\section{Critical via radius for radial cracking of the surrounding matrix}

A hot metal via that expands more than its surroundings puts the surrounding matrix into hoop tension. The tension falls off as the inverse square of the distance from the via axis, so the stress intensity factor of a radial crack first rises with crack length and then falls. The peak grows as the square root of the via radius. Setting this peak equal to the matrix toughness gives a critical radius, below which no radial crack of any length can advance outwards.

\subsection{Premises and conventions}

Tensile stress is positive. The via is a circular cylinder of radius $a$ in an unbounded matrix, and the two are perfectly bonded. Both are linear elastic and isotropic, with the same Young's modulus $E$, Poisson's ratio $\nu$ and shear modulus $G=E/[2(1+\nu)]$. Strains are small. This equality of constants is the matched-modulus approximation.

The assembly is free of stress at temperature $T_0$ and is brought uniformly to $T$. The linear expansion coefficients $\alpha_{\rm v}$ of the via and $\alpha_{\rm m}$ of the matrix are constants. The misfit strain is
\begin{equation}
\varepsilon=(\alpha_{\rm v}-\alpha_{\rm m})(T-T_0),\qquad \varepsilon>0 .
\label{eq:misfit}
\end{equation}
For $\alpha_{\rm v}>\alpha_{\rm m}$ the condition $\varepsilon>0$ means heating above $T_0$.

The fields do not vary along the via axis, and the axial strain everywhere equals the free thermal strain of the matrix. Displacements and strains are measured from the freely expanded matrix. In this reference the deformation is plane strain, and the via carries a stress-free strain $\varepsilon$ in all three directions.

Cartesian coordinates $x,y$ have their origin on the via axis, and $r$ is the distance from it. A single crack runs through the full depth and occupies
\begin{equation}
y=0,\qquad a<x<b,\qquad b=a+l .
\end{equation}
Its faces are free of traction. Its inner tip is held at the interface, and neither enters the via nor turns along the bond. Its outer tip lies in the matrix and can advance when its mode-I stress intensity factor $K_{\rm I}$ reaches the matrix toughness $K_{\rm Ic}$. The convention for $K_{\rm I}$ is that the normal stress at a small distance $w$ ahead of the tip is $K_{\rm I}/\sqrt{2\pi w}$ to leading order.

\subsection{Stress before cracking}

In the via the condition of zero axial strain reads
\begin{equation}
0=\frac{\sigma_{zz}-\nu(\sigma_{rr}+\sigma_{\theta\theta})}{E}+\varepsilon .
\end{equation}
Solving for $\sigma_{zz}$ and inserting it in Hooke's law for the hoop strain gives
\begin{equation}
\varepsilon_{\theta\theta}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{\theta\theta}-\nu\sigma_{rr}\right]+(1+\nu)\varepsilon .
\label{eq:hooke}
\end{equation}
The matrix obeys the same relation without the last term. The radial strain follows by exchanging the indices $r$ and $\theta$.

Let $p$ be the contact pressure at the interface. A uniform state $\sigma_{rr}=\sigma_{\theta\theta}=-p$ satisfies equilibrium in the via. In the matrix the decaying axisymmetric solution is
\begin{equation}
\sigma_{rr}=-p\frac{a^2}{r^2},\qquad
\sigma_{\theta\theta}=p\frac{a^2}{r^2},\qquad
u_r=\frac{(1+\nu)p}{E}\frac{a^2}{r}.
\label{eq:lame}
\end{equation}
It satisfies $d\sigma_{rr}/dr+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$, since the two terms are $2pa^2/r^3$ and $-2pa^2/r^3$. Hooke's law gives $\varepsilon_{\theta\theta}=(1+\nu)pa^2/(Er^2)=u_r/r$ and $\varepsilon_{rr}=-\varepsilon_{\theta\theta}=du_r/dr$, so the strains are compatible.

Since $u_r=r\varepsilon_{\theta\theta}$, continuity of displacement at $r=a$ requires
\begin{equation}
(1+\nu)\varepsilon-\frac{(1+\nu)(1-2\nu)p}{E}=\frac{(1+\nu)p}{E}.
\end{equation}
Division by $1+\nu$ and collection of the terms in $p$ give $\varepsilon=2(1-\nu)p/E$. By \eqref{eq:lame} the hoop stress on the matrix side of the interface equals $p$. Calling this stress $S$, one has
\begin{equation}
S=\frac{E\varepsilon}{2(1-\nu)},\qquad
\sigma_{\theta\theta}(r)=S\frac{a^2}{r^2}\quad(r>a).
\label{eq:S}
\end{equation}
The stress $S$ is independent of the via radius. It is tensile because $\varepsilon>0$.

\subsection{Reduction to a crack in a homogeneous body}

On the line $y=0$, $x>a$, the hoop stress is the normal stress $\sigma_{yy}$, and the shear stress vanishes. The field with the crack is the sum of the field above and a corrective field. The corrective field must cancel the traction on the crack faces:
\begin{equation}
\sigma_{yy}=-S\frac{a^2}{x^2},\qquad \sigma_{xy}=0\qquad (y=0^\pm,\ a<x<b).
\label{eq:bc}
\end{equation}
The misfit strain is already contained in the first field, so the corrective field has none. With equal constants and a perfect bond, the interface has no effect on the corrective field. That field therefore belongs to a homogeneous plane with one cut. It is regular throughout the via, including the point $x=y=0$, and decays at infinity.

\subsection{The corrective field}

Let $\zeta=x+iy$, and let $\Phi(\zeta)$ be analytic outside the crack. Primes denote derivatives with respect to $\zeta$. Westergaard's representation of a plane-strain field symmetric about $y=0$ is
\begin{align}
\sigma_{xx}&=\mathrm{Re}\,\Phi'-y\,\mathrm{Im}\,\Phi'',&
\sigma_{yy}&=\mathrm{Re}\,\Phi'+y\,\mathrm{Im}\,\Phi'',\nonumber\\
\sigma_{xy}&=-y\,\mathrm{Re}\,\Phi'',&
2Gu_y&=2(1-\nu)\,\mathrm{Im}\,\Phi-y\,\mathrm{Re}\,\Phi',\nonumber\\
2Gu_x&=(1-2\nu)\,\mathrm{Re}\,\Phi-y\,\mathrm{Im}\,\Phi'.
\label{eq:west}
\end{align}
Because $\partial_y f=if'$ for analytic $f$, the derivatives in each equilibrium equation cancel. For example,
\begin{equation}
\partial_y\sigma_{yy}=-\mathrm{Im}\,\Phi''+\mathrm{Im}\,\Phi''+y\,\mathrm{Re}\,\Phi'''=-\partial_x\sigma_{xy}.
\end{equation}
The same rule gives $2G\,\partial_yu_y=(1-2\nu)\mathrm{Re}\,\Phi'+y\,\mathrm{Im}\,\Phi''$, which equals $(1-\nu)\sigma_{yy}-\nu\sigma_{xx}$, as Hooke's law in plane strain requires. The remaining components follow in the same way.

Define $R(\zeta)=\sqrt{(\zeta-a)(\zeta-b)}$ with its cut along the crack and with $R/\zeta\to1$ at infinity. This branch is negative on the real axis to the left of $a$, so $R(0)=-\sqrt{ab}$. On the crack faces
\begin{equation}
R(x\pm i0)=\pm i\sqrt{(x-a)(b-x)} .
\label{eq:branch}
\end{equation}
The corrective field is generated by
\begin{equation}
\Phi(\zeta)=Sa^2\left[\frac1\zeta+\frac{R(\zeta)}{\sqrt{ab}\,\zeta}-\frac1{\sqrt{ab}}\right].
\label{eq:phi}
\end{equation}
The required properties are verified one at a time.

\emph{Regularity in the via.} The first two terms combine to $[1+R(\zeta)/\sqrt{ab}]/\zeta$. The numerator vanishes at $\zeta=0$, so there is no pole.

\emph{Decay.} At large $|\zeta|$, $R=\zeta-(a+b)/2+O(1/\zeta)$. The constant terms in \eqref{eq:phi} cancel, and $\Phi=O(1/\zeta)$. Displacements thus decay as $1/r$ and stresses as $1/r^2$.

\emph{Crack faces.} By \eqref{eq:branch}, the term with $R$ is imaginary on the faces, and so is its derivative along $x$. The real part of $\Phi'$ is then the derivative of $Sa^2/x$, which is $-Sa^2/x^2$. At $y=0^\pm$ the terms with a factor $y$ vanish at every point between the tips. Both conditions in \eqref{eq:bc} hold.

\emph{Uniqueness.} The displacements are bounded at the tips, and the stresses grow there as the inverse square root of distance. The difference of two such solutions has no face traction. The work done on small circles around the tips and on a large outer circle vanishes in the limit. The strain energy of the difference is therefore zero, and decay at infinity excludes a rigid motion. The corrective field is unique.

The crack opening $\delta$ is the jump of $u_y$ from the lower to the upper face. From \eqref{eq:west}--\eqref{eq:phi},
\begin{equation}
\delta(x)=\frac{2(1-\nu)Sa^2}{G\sqrt{ab}}\,
\frac{\sqrt{(x-a)(b-x)}}{x}.
\label{eq:opening}
\end{equation}
It is positive for $a<x<b$. The faces do not touch, which is consistent with the premise that they are free of traction.

\subsection{Stress intensity factors}

Differentiation of $R/\zeta$ gives
\begin{equation}
\frac{d}{d\zeta}\frac{R}{\zeta}=\frac{\zeta R'-R}{\zeta^2}
=\frac{(a+b)\zeta-2ab}{2\zeta^2R},
\end{equation}
where $R'=(2\zeta-a-b)/(2R)$ was used. Ahead of the outer tip, the term $-Sa^2/x^2$ in $\Phi'$ cancels the stress present before cracking. The total normal stress is therefore
\begin{equation}
\sigma_{yy}(x,0)=\frac{Sa^2}{2\sqrt{ab}}\,
\frac{(a+b)x-2ab}{x^2\sqrt{(x-a)(x-b)}}\qquad(x>b).
\label{eq:ahead}
\end{equation}
Put $x=b+w$ and let $w\to0$. The numerator $(a+b)x-2ab$ tends to $b(b-a)=bl$, and the square root tends to $\sqrt{lw}$. Hence
\begin{equation}
K_{\rm I}=\lim_{w\to0}\sqrt{2\pi w}\,\sigma_{yy}
=\sqrt{2\pi}\,\frac{Sa^2\sqrt l}{2b\sqrt{ab}} .
\end{equation}
With $b=a+l$ this becomes
\begin{equation}
K_{\rm I}(l)=S\sqrt{\frac{\pi l}{2}}\left(\frac{a}{a+l}\right)^{3/2}.
\label{eq:K}
\end{equation}
For $l/a\to0$ the last factor tends to 1, and the result reduces to that of a crack of total length $l$ under uniform tension $S$. For $l/a\to\infty$ the stress intensity factor falls as $1/l$.

The inner tip is treated in the same way. The stress before cracking is finite inside the via and does not contribute to the singular term. At $x=a-w$ the numerator tends to $-al$ and $R$ to $-\sqrt{lw}$, which gives
\begin{equation}
K_{\rm in}(l)=S\sqrt{\frac{\pi l}{2}}\left(\frac{a}{a+l}\right)^{1/2}
=\left(1+\frac la\right)K_{\rm I}(l).
\label{eq:Kin}
\end{equation}
The inner tip carries the larger stress intensity factor. That $K_{\rm I}$ lies below a given value thus does not ensure that $K_{\rm in}$ lies below it, and the arrest of the inner tip at the interface is an independent premise.

\subsection{Energy balance}

Equation \eqref{eq:K} also follows from the energy released by the crack. Let tractions equal to the original stress first hold the crack closed, and then reduce them in proportion to zero. The opening grows linearly to \eqref{eq:opening}, so the energy released per unit depth is
\begin{equation}
U=\frac12\int_a^b S\frac{a^2}{x^2}\,\delta(x)\,dx
=\frac{(1-\nu)S^2a^4}{G\sqrt{ab}}
\int_a^b\frac{\sqrt{(x-a)(b-x)}}{x^3}\,dx .
\end{equation}
The substitution $q=1/x$ turns the integral into $\sqrt{ab}$ times the area of a half disc of diameter $1/a-1/b$. Therefore
\begin{equation}
U=\frac{\pi(1-\nu)S^2a^4}{8G}\left(\frac1a-\frac1b\right)^2 .
\label{eq:U}
\end{equation}
With the inner tip and the via radius fixed, the energy release rate at the outer tip is
\begin{equation}
\frac{\partial U}{\partial b}=\frac{\pi(1-\nu)S^2a^3l}{4Gb^3}.
\end{equation}
Irwin's relation in plane strain equates this rate to $(1-\nu^2)K_{\rm I}^2/E=(1-\nu)K_{\rm I}^2/(2G)$. Solving for the positive $K_{\rm I}$ reproduces \eqref{eq:K}.

\subsection{The critical radius}

Let $\lambda=l/a$. Equation \eqref{eq:K} becomes
\begin{equation}
K_{\rm I}=S\sqrt{\frac{\pi a}{2}}\,\frac{\lambda^{1/2}}{(1+\lambda)^{3/2}},
\qquad
\frac{d\ln K_{\rm I}}{d\lambda}=\frac1{2\lambda}-\frac3{2(1+\lambda)}
=\frac{1-2\lambda}{2\lambda(1+\lambda)} .
\end{equation}
The derivative is positive for $\lambda<1/2$ and negative for $\lambda>1/2$. The single maximum lies at $l=a/2$, where
\begin{equation}
K_{\max}=S\sqrt{\frac{\pi a}{4}}\left(\frac23\right)^{3/2}
=S\sqrt{\frac{2\pi a}{27}} .
\label{eq:Kmax}
\end{equation}
The outer tip stays below the toughness for every crack length if and only if $K_{\max}<K_{\rm Ic}$. This condition is
\begin{equation}
a<a_{\rm c},\qquad
a_{\rm c}=\frac{27K_{\rm Ic}^2}{2\pi S^2}
=\frac{54(1-\nu)^2K_{\rm Ic}^2}{\pi E^2\varepsilon^2} .
\label{eq:ac}
\end{equation}
The second form follows from \eqref{eq:S}. At $a=a_{\rm c}$ the toughness is reached at the single length $l=a/2$.

For $a>a_{\rm c}$ the equation $K_{\rm I}=K_{\rm Ic}$ has two solutions, because $K_{\rm I}$ rises from zero to a maximum above $K_{\rm Ic}$ and then falls back towards zero. Division of $K_{\rm I}^2$ by $K_{\max}^2$ turns this equation into
\begin{equation}
\frac{27\lambda}{4(1+\lambda)^3}=\frac{a_{\rm c}}{a},
\qquad \lambda_1<\frac12<\lambda_2 .
\label{eq:window}
\end{equation}
A flaw shorter than $\lambda_1a$ does not advance. A flaw with length between $\lambda_1a$ and $\lambda_2a$ has $K_{\rm I}>K_{\rm Ic}$. In quasi-static growth at fixed temperature it extends to $\lambda_2a$, where $K_{\rm I}$ has fallen to $K_{\rm Ic}$.

For a given radius, \eqref{eq:ac} can instead be solved for the temperature rise at which $a_{\rm c}=a$:
\begin{equation}
\Delta T_{\rm c}=\frac{2(1-\nu)K_{\rm Ic}}{E(\alpha_{\rm v}-\alpha_{\rm m})}
\sqrt{\frac{27}{2\pi a}}\qquad(\alpha_{\rm v}>\alpha_{\rm m}).
\label{eq:dTc}
\end{equation}
A smaller rise leaves the outer tip below the toughness at every crack length.

\subsection{Illustration: a copper via in borosilicate glass}

Consider a copper via in a model borosilicate glass, free of stress at 300 K and heated to 700 K. The expansion coefficient of copper is 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), and it is assumed constant over the temperature interval. The glass is assigned an assumed expansion coefficient of 3 ppm/K and an assumed toughness of 0.8 MPa\,m$^{1/2}$. In the matched-modulus approximation, glass and copper share an assumed Young's modulus of 70 GPa and an assumed Poisson's ratio of 0.2. The results below are those of this model.

The misfit strain \eqref{eq:misfit} is 0.540 per cent. Equation \eqref{eq:S} gives an interface hoop stress of 236 MPa, tensile because the via is heated. The critical radius from \eqref{eq:ac} is
\begin{equation}
a_{\rm c}=\text{49.3}\ \mu\text{m}.
\end{equation}

A via of radius 30 $\mu$m lies below this limit. Its largest outer-tip stress intensity factor, from \eqref{eq:Kmax}, is 0.624 MPa\,m$^{1/2}$, reached at a crack length of 15 $\mu$m. This is below the assumed toughness, so no radial crack in the model glass can advance outwards from this via.

A via of radius 60 $\mu$m lies above the limit. By \eqref{eq:window}, its outer tip exceeds the toughness for crack lengths between 13.3 $\mu$m and 63.2 $\mu$m. Equation \eqref{eq:dTc} gives a critical temperature rise of 362 K for this radius, which is less than the imposed rise of 400 K.

Only the curve for the via of radius 60 $\mu$m rises above the toughness, and it falls back below it at larger crack length. Plotted is the outer-tip stress intensity factor \eqref{eq:K} against crack length for this via, for the via of radius 30 $\mu$m and for one of the critical radius, all with the model constants above and a temperature rise of 400 K. The curve for $a=a_{\rm c}$ touches the toughness at its maximum, and the one for the smaller via stays below it throughout.

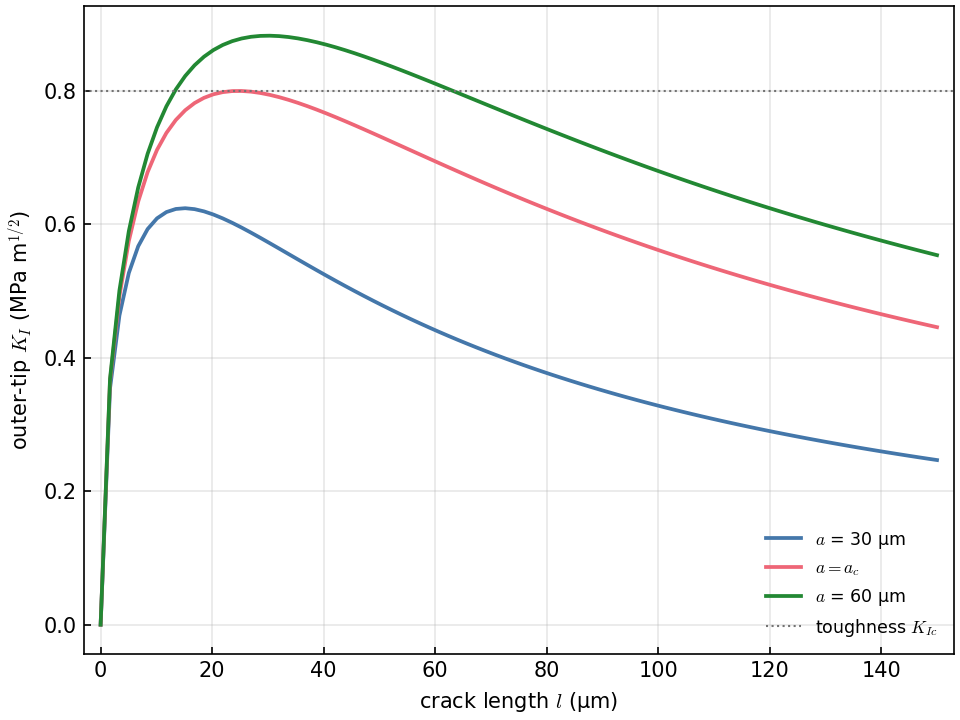

